BROWN'S EQUATIONS AND THE NATURAL BOUNDARY CONDITIONS

1. Premises and conventions

SI units. A ferromagnetic body fills a fixed, bounded volume V with smooth surface S and outward unit normal n.

- Magnetisation: M = Ms m, with Ms uniform and |m| = 1 at every point. m is twice continuously differentiable up to S.
- Exchange stiffness A > 0 is uniform. The exchange energy density is A Σᵢ |∂ᵢm|², with i = x, y, z.
- e_K(m) is the bulk anisotropy energy per volume, e_s(m) the surface anisotropy energy per area. Both are smooth. If e_s also contains n, then n is held fixed in ∂e_s/∂m.
- H is the applied field; it does not depend on m.
- H_d is the magnetostatic field of M: curl H_d = 0 and div(H_d + M) = 0 in all space, H_d → 0 at infinity, M = 0 outside V.
- The surface is free: m is not prescribed on S.

Energy:

E = ∫_V [ A Σᵢ |∂ᵢm|² + e_K(m) − μ₀Ms m·H − ½ μ₀Ms m·H_d ] dV + ∮_S e_s(m) dS.

Sought: the conditions for E to be stationary under all variations that keep |m| = 1.

2. Admissible variations

Take any smooth vector field w(r) and set

m_ε = (m + ε w×m) / |m + ε w×m|.

Since w×m is perpendicular to m, the denominator is √(1 + ε²|w×m|²) = 1 + O(ε²). Hence |m_ε| = 1 and

δm ≡ dm_ε/dε at ε = 0 = w×m.

Every δm perpendicular to m has this form: choose w = m×δm. The constraint is thus built in, and w is free.

3. Variation term by term

(a) Exchange. The derivative of Σᵢ |∂ᵢm|² is 2 Σᵢ ∂ᵢm·∂ᵢδm. By the product rule,

Σᵢ ∂ᵢm·∂ᵢδm = Σᵢ ∂ᵢ(δm·∂ᵢm) − δm·∇²m.

The divergence theorem turns the first part into a surface integral:

δE_ex = 2 ∮_S A δm·∂m/∂n dS − 2 ∫_V A δm·∇²m dV, with ∂m/∂n = (n·∇)m.

(b) Anisotropy. By the chain rule,

δE_K = ∫_V (∂e_K/∂m)·δm dV,  δE_s = ∮_S (∂e_s/∂m)·δm dS.

To form these gradients, e_K and e_s are extended off the sphere |m| = 1. Two extensions differ in gradient by a vector along m, which drops out because m·δm = 0.

(c) Applied field. δE_H = −μ₀Ms ∫_V H·δm dV.

(d) Magnetostatic term. H_d is linear in M, so δH_d is the field of Ms δm. Then

δE_d = −½ μ₀Ms ∫_V (δm·H_d + m·δH_d) dV.

The two parts are equal by reciprocity. Proof: let M₁, M₂ be two magnetisations in V with fields H₁, H₂. Write H₂ = −∇φ₂. Since div(H₁ + M₁) = 0,

∫ H₂·(H₁ + M₁) dV = −∫ div[φ₂(H₁ + M₁)] dV = 0 over all space.

There is no contribution from S, because φ₂ and the normal component of H₁ + M₁ are continuous there. There is none from infinity: the total magnetic charge of each magnetisation is zero, so φ₂ falls at least as r⁻² and H₁ as r⁻³, while the area grows as r². Hence

∫_V M₁·H₂ dV = −∫ H₁·H₂ dV,

which is symmetric in 1 and 2. Therefore

δE_d = −μ₀Ms ∫_V H_d·δm dV.

The factor ½ has gone.

4. Brown's equations

Define the effective field

H_eff = (2/μ₀Ms) A∇²m − (1/μ₀Ms) ∂e_K/∂m + H + H_d.

The sum of (a)–(d) is

δE = −μ₀Ms ∫_V H_eff·δm dV + 2 ∮_S (A ∂m/∂n + ½ ∂e_s/∂m)·δm dS.

Insert δm = w×m and use a·(w×m) = w·(m×a):

δE = −μ₀Ms ∫_V w·(m×H_eff) dV + 2 ∮_S w·[m×(A ∂m/∂n + ½ ∂e_s/∂m)] dS.

Step 1: let w vanish on S but be otherwise arbitrary in V. Then δE = 0 requires

m × H_eff = 0 in V.

Step 2: the volume integral is now zero for every w. With w arbitrary on S,

m × (A ∂m/∂n + ½ ∂e_s/∂m) = 0 on S.

Conversely, these two conditions make δE = 0 for every w. The second is a natural boundary condition: it follows from stationarity and is not imposed beforehand.

Case e_s = 0: m×∂m/∂n = 0. Differentiating |m|² = 1 gives m·∂m/∂n = 0. A vector both parallel and perpendicular to m vanishes, so ∂m/∂n = 0 on S.

5. Lengths from scaling

Let m vary over a length L, so r = Lξ. Take e_K = −K(m·u)² with a fixed unit vector u, and e_s = −Ks(m·n)², with K, Ks > 0.

- Exchange against magnetostatics: A/L² equals ½μ₀Ms² at L = ℓ = √(A/(½μ₀Ms²)).
- Exchange against bulk anisotropy: A/L² equals K at L = Δ = √(A/K).
- Exchange against surface anisotropy: A/L equals Ks at L = ℓs = A/Ks.

6. Film with two free surfaces

Film: −d/2 < z < d/2, unbounded in x and y, m = (cos θ, 0, sin θ) with θ = θ(z). Easy axis u = x; applied field H₀ along +z; e_s = −Ks m_z² on both surfaces.

Magnetostatics: the field depends on z alone, and the total charge per area is zero, so there is no field outside. From div(H_d + M) = 0, H_d = −Ms sin θ along z. The energy density ½μ₀Ms²m_z² has the variation −μ₀Ms H_d·δm, so section 4 applies per unit area.

Let t = (−sin θ, 0, cos θ). Then m′ = θ′t and m″ = θ″t − θ′²m. H_eff lies in the x–z plane, so m×H_eff = 0 means t·H_eff = 0:

Aθ″ = (K + ½μ₀Ms²) sin θ cos θ − ½μ₀MsH₀ cos θ.

The boundary condition, projected on t in the same way, is

A ∂θ/∂n = Ks sin θ cos θ at z = ±d/2.

To first order in θ and H₀:

θ″ = (θ − θ₀)/λ², ∂θ/∂n = θ/ℓs,
1/λ² = 1/ℓ² + 1/Δ², θ₀ = (H₀/Ms) λ²/ℓ².

Stability. To second order, up to a constant, the energy per area is

∫ [Aθ′² + (A/λ²)(θ² − 2θ₀θ)] dz − Ks(θ₊² + θ₋²),

where θ± = θ(±d/2). With T = tanh(z/λ)/λ one has T′ + T² = 1/λ², hence

θ′² + θ²/λ² = (θ′ − Tθ)² + (Tθ²)′.

Put p = d/(2λ). Integration shows that the quadratic part is at least [(A/λ) tanh p − Ks](θ₊² + θ₋²). If

Ks < (A/λ) tanh p,

it is positive for every nonzero θ(z): equality to zero would need θ± = 0 and θ′ = Tθ, hence θ = 0. The stationary profile is then the unique minimum of this second-order energy among profiles θ(z).

Being unique, the profile is even in z, since the problem is. So θ = θ₀[1 + C cosh(z/λ)]. The condition at z = d/2 reads (C/λ) sinh p = (1 + C cosh p)/ℓs, which gives

C = 1/[(ℓs/λ) sinh p − cosh p],
θ(±d/2) = θ₀/[1 − (λ/ℓs) coth p],
θ(0) = θ₀(1 + C).

For Ks → 0, ℓs → ∞ and C → 0: the tilt is uniform, as ∂m/∂n = 0 demands.

7. Numerical illustration

Model of a permalloy film, d = 20 nm, H₀ = 8000 A/m. Assumed model parameters: A = 10⁻¹¹ J/m, Ms = 8 × 10⁵ A/m, K = 500 J/m³, Ks = 5 × 10⁻⁴ J/m².

Lengths:
ℓ = 4.99 nm, Δ = 141 nm, ℓs = 20.0 nm, λ = 4.98 nm.

Stability: (A/λ) tanh p = 0.00194 J/m², which exceeds Ks. The condition of section 6 is met.

Tilt out of the plane:
- without surface anisotropy: θ₀ = 9.99 mrad throughout;
- with it, mid-plane: θ(0) = 10.9 mrad;
- with it, surfaces: θ(±d/2) = 13.5 mrad.

In this model the surface anisotropy raises the surface tilt by a factor 1.35 and the mid-plane tilt by a factor 1.09.

The stationary profile θ = θ₀[1 + C cosh(z/λ)] of section 6 is plotted across the film for three values of Ks, with d = 20 nm, H₀ = 8000 A/m and the other model parameters held fixed. The tilt is smallest at mid-plane and rises towards both surfaces, more steeply for larger Ks; without surface anisotropy it stays at θ₀ throughout.

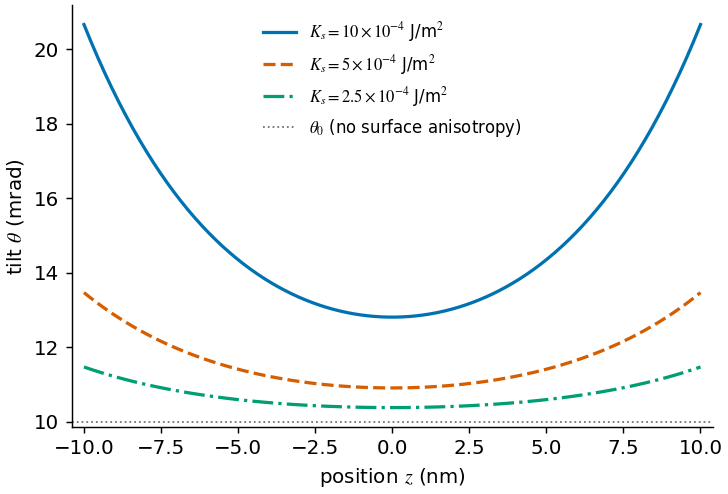

